Capacitive boosting of an inhibited vertical channel

A vertical NAND string consists of N ≥ 2 memory cells in series along one tubular polysilicon channel. Each cell has a ring-shaped gate that belongs to a word line, and a select transistor at each end joins the channel to a bit line or a source line. Consider two strings that share their word lines. One is to be programmed, and its channel is held at 0 V. The other is to be inhibited: it receives the same gate voltages, yet the field in its tunnel dielectric must be lower. Its channel is precharged and then disconnected, so that the rising gates lift its voltage through their capacitances. This rise is called the boost.

Premises

Voltages are measured from ground, charges carry their sign, and Δ denotes a change since the instant of isolation. The model rests on five premises.

(a) Under each gate the channel is a thin cylindrical sheet without fixed charge, around an uncharged insulating core. A cell is on when its part of the sheet holds mobile electrons, and that part then acts as a conductor.

(b) All cells are on at isolation and stay on. The links between the cells and the two end sections also conduct. The gates move slowly enough for this connected channel to have a single voltage V_ch.

(c) The dielectrics are linear, the field under each gate is radial, and the charge stored in the cells is constant.

(d) The links and end sections couple to electrodes at fixed voltages, including the select gates, through a constant total parasitic capacitance C_p ≥ 0. Their charge is C_p V_ch + Q_f, with Q_f constant.

(e) After isolation no charge enters or leaves the channel, and no electron–hole pairs are generated in it.

Precharge and isolation

Treat each select transistor as a switch that conducts when its gate voltage exceeds the lower of its two terminal voltages by more than a threshold V_TS. The source-side switch is held off throughout. The gate of the switch on the bit-line side is held at V_SG > V_TS. In the programmed string the bit line is at 0 V, so this switch conducts and holds the channel at 0 V.

In the inhibited string the bit line is at V_BL ≥ V_SG − V_TS. A channel that starts below V_SG − V_TS is then the lower terminal, and it charges until the switch turns off at

V₀ = V_SG − V_TS.  (1)

This is the instant of isolation. The switch stays off as long as V_ch ≥ V₀, because neither of its terminals is then below V_SG − V_TS.

The channel charge of one cell

Let cell i have gate length L and channel radius r₀. The channel is surrounded by tunnel, trapping and blocking layers, numbered k = 1, 2, 3, with outer radii rₖ and relative permittivities κₖ. By Gauss's law, a channel charge Qᵢ produces in layer k the radial field

E(r) = Qᵢ/(2π ε₀ κₖ L r),  (2)

where ε₀ is the vacuum permittivity. Integration from the channel to the gate gives a potential drop Qᵢ/Cᵢ, with

Cᵢ = 2π ε₀ L/Λ,  Λ = Σₖ (1/κₖ) ln(rₖ/rₖ₋₁).  (3)

The dimensions, and hence Cᵢ, may differ from cell to cell.

Let Vᵢ be the gate voltage. By superposition, the stored charge and the contact potential between gate and channel add to V_ch − Vᵢ a term independent of Qᵢ. Writing this constant as −V_T,i gives V_ch − Vᵢ = Qᵢ/Cᵢ − V_T,i, or

Qᵢ = −Cᵢ uᵢ,  uᵢ = Vᵢ − V_T,i − V_ch.  (4)

Electrons are present when Qᵢ < 0. The cell is therefore on when its overdrive uᵢ is positive, and V_T,i is its threshold voltage.

Conservation of charge

Adding the charges of the cells to that of the links and ends gives the total channel charge,

Q = Σᵢ Cᵢ (V_ch − Vᵢ + V_T,i) + C_p V_ch + Q_f.  (5)

By premise (b), this expression holds both at isolation and afterwards. Subtracting its initial value from its later value removes the constants V_T,i and Q_f:

ΔQ = (Σᵢ Cᵢ + C_p) ΔV_ch − Σᵢ Cᵢ ΔVᵢ.  (6)

Electrons may move from cell to cell, but premise (e) requires ΔQ = 0. With ΔV_ch = V_ch − V₀, the boosted voltage is

V_ch = V₀ + (Σᵢ Cᵢ ΔVᵢ)/(Σᵢ Cᵢ + C_p).  (7)

The boost is thus a capacitance-weighted mean of the voltage steps of all the surrounding electrodes, in which the fixed electrodes enter with weight C_p and step zero. If no gate falls below its initial voltage, the boost lies between zero and the largest step. Then V_ch ≥ V₀, and the select switch stays off. Equation (7) contains the net steps alone, so the order in which the gates rise does not affect the final voltage, provided that the cells stay on.

Equation (6) also gives the effect of relaxing premise (e). If n electrons enter the channel from outside, then ΔQ = −ne, with e the elementary charge, and V_ch is lower than (7) by ne/(Σᵢ Cᵢ + C_p).

Equal cells

Now let every cell have capacitance C. The gate of the selected cell rises by ΔV_pgm, and the gates of the other N − 1 cells, the pass cells, rise by ΔV_pass, where ΔV_pgm ≥ ΔV_pass ≥ 0. The numerator in (7) becomes

C [(N − 1) ΔV_pass + ΔV_pgm] = NC [ΔV_pass + (ΔV_pgm − ΔV_pass)/N],

and the denominator becomes NC + C_p. Hence

V_ch = V₀ + G [ΔV_pass + (ΔV_pgm − ΔV_pass)/N],  G = NC/(NC + C_p).  (8)

The bracket is the mean gate step, and the coupling ratio G ≤ 1 is the fraction of it that the channel follows. The two sensitivities are

∂V_ch/∂ΔV_pass = G (N − 1)/N,  ∂V_ch/∂ΔV_pgm = G/N.  (9)

A volt added to the pass step therefore yields N − 1 times as much boost as a volt added to the program step. As N → ∞ at fixed C and C_p, G tends to 1 and V_ch tends to V₀ + ΔV_pass.

The condition that the cells stay on

Equation (8) must be consistent with premise (b). By (4), each overdrive changes by Δuᵢ = ΔVᵢ − ΔV_ch. Let the pulse consist of two monotonic stages. In the first, all gates rise by ΔV_pass. The channel rises by G ΔV_pass, so every overdrive changes by (1 − G) ΔV_pass ≥ 0, and no cell turns off.

In the second stage the selected gate rises by the remaining ΔV_pgm − ΔV_pass, and the channel rises by G/N times this amount. Since G/N < 1, the selected cell gains overdrive. The pass gates are stationary, so each pass cell loses as much overdrive as the channel gains in voltage. Using 1 − G = C_p/(NC + C_p) and G/N = C/(NC + C_p), the net change for a pass cell is

Δu_pass = [C_p ΔV_pass − C (ΔV_pgm − ΔV_pass)]/(NC + C_p).  (10)

Its overdrive first rises and then falls, so the minimum lies at the start or at the end of the pulse. A pass cell with initial overdrive uᵢ⁰ > 0 therefore stays on if uᵢ⁰ + Δu_pass > 0. A sufficient condition for the whole string is

C_p ΔV_pass ≥ C (ΔV_pgm − ΔV_pass).  (11)

The thresholds have cancelled from (8), but they restrict the steps that are available. Suppose that all gates stand at V_start at isolation and end at V_pass or V_pgm, so that ΔV_pass = V_pass − V_start and ΔV_pgm = V_pgm − V_start. The cells are initially on if V_start > V₀ + V_T,max, where V_T,max is the highest threshold in the string. Inserting this inequality into (8) gives

V_ch < (1 − G) V₀ + G [V_pass − V_T,max + (V_pgm − V_pass)/N].  (12)

At fixed final gate voltages, each additional volt of V_T,max lowers this bound by G volts.

The field in the tunnel dielectric

A cylinder just outside the channel encloses Qᵢ and none of the stored charge. Equations (2) to (4) then give the magnitude of the field at the channel surface:

|E| = uᵢ/ℓ,  ℓ = κ₁ r₀ Λ.  (13)

Compare the selected cells of the two strings at the same threshold V_T, before any charge has been injected. Their fields are

E_prog = (V_pgm − V_T)/ℓ,  E_inh = (V_pgm − V_T − V_ch)/ℓ.  (14)

Precharge and boost together lower the field by V_ch/ℓ.

Numerical illustration

Take a model string of N = 64 equal cells with the following assumed parameters. The channel radius is 30 nm and the gate length is 30 nm. The tunnel, trapping and blocking layers are 5, 6 and 7 nm thick, with relative permittivities 4, 7 and 4. The parasitic capacitance is 0.2 fF. The assumed thresholds are 1 V for the select transistor, 0 V for the selected cell and 1 V for the pass cells.

With V_SG = 3 V and V_BL = 3 V, the string is isolated at V₀ = 2 V after precharge. The word lines then stand at V_start = 4 V, so the smallest overdrive is 1.0 V and all cells are on. They rise to V_pass = 10 V and V_pgm = 17 V, which makes ΔV_pass = 6.0 V and ΔV_pgm = 13.0 V.

Equation (3) gives Λ = 0.1005 and C = 0.0166 fF. Thus NC + C_p = 1.26 fF and G = 0.842. By (8), the first stage adds 5.05 V and the second adds 0.09 V, so that

V_ch = 7.14 V.

This lies below the bound (12), which is 7.98 V. Condition (11) is satisfied, with Δu_pass = +0.86 V, so the channel stays connected. During the pulse the selected cell gains about 814 electrons and the pass cells together gain about 5604, while the links and ends give up the sum, about 6418. An inflow of about 7900 electrons from outside would lower V_ch by 1 V.

The plot below shows V_ch from (8) against the number of cells N for C_p = 0.2 fF and for one quarter and four times this value, with C, V₀ and both gate steps held at the values of the model string. All three cases satisfy (11), and each curve rises with N toward the same limit, V₀ + ΔV_pass = 8.0 V. The larger the parasitic capacitance, the more cells are needed to approach this limit, because G is close to 1 only when NC is much larger than C_p.

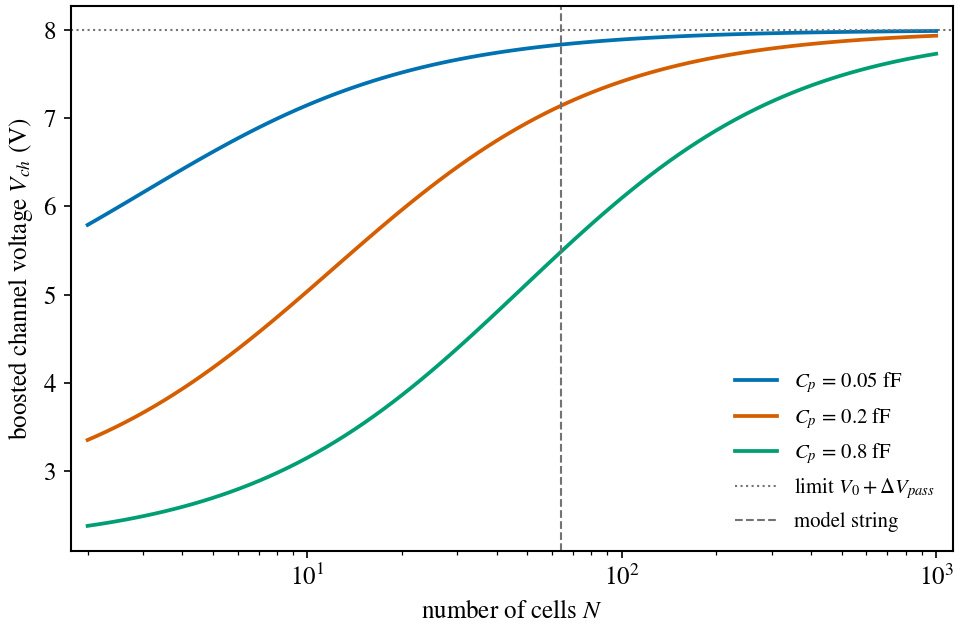

Finally, ℓ = 12.1 nm. By (14), the field at the channel surface of the selected cell is 14.1 MV/cm in the programmed string and 8.17 MV/cm in the inhibited string of this model, a reduction of 42 percent.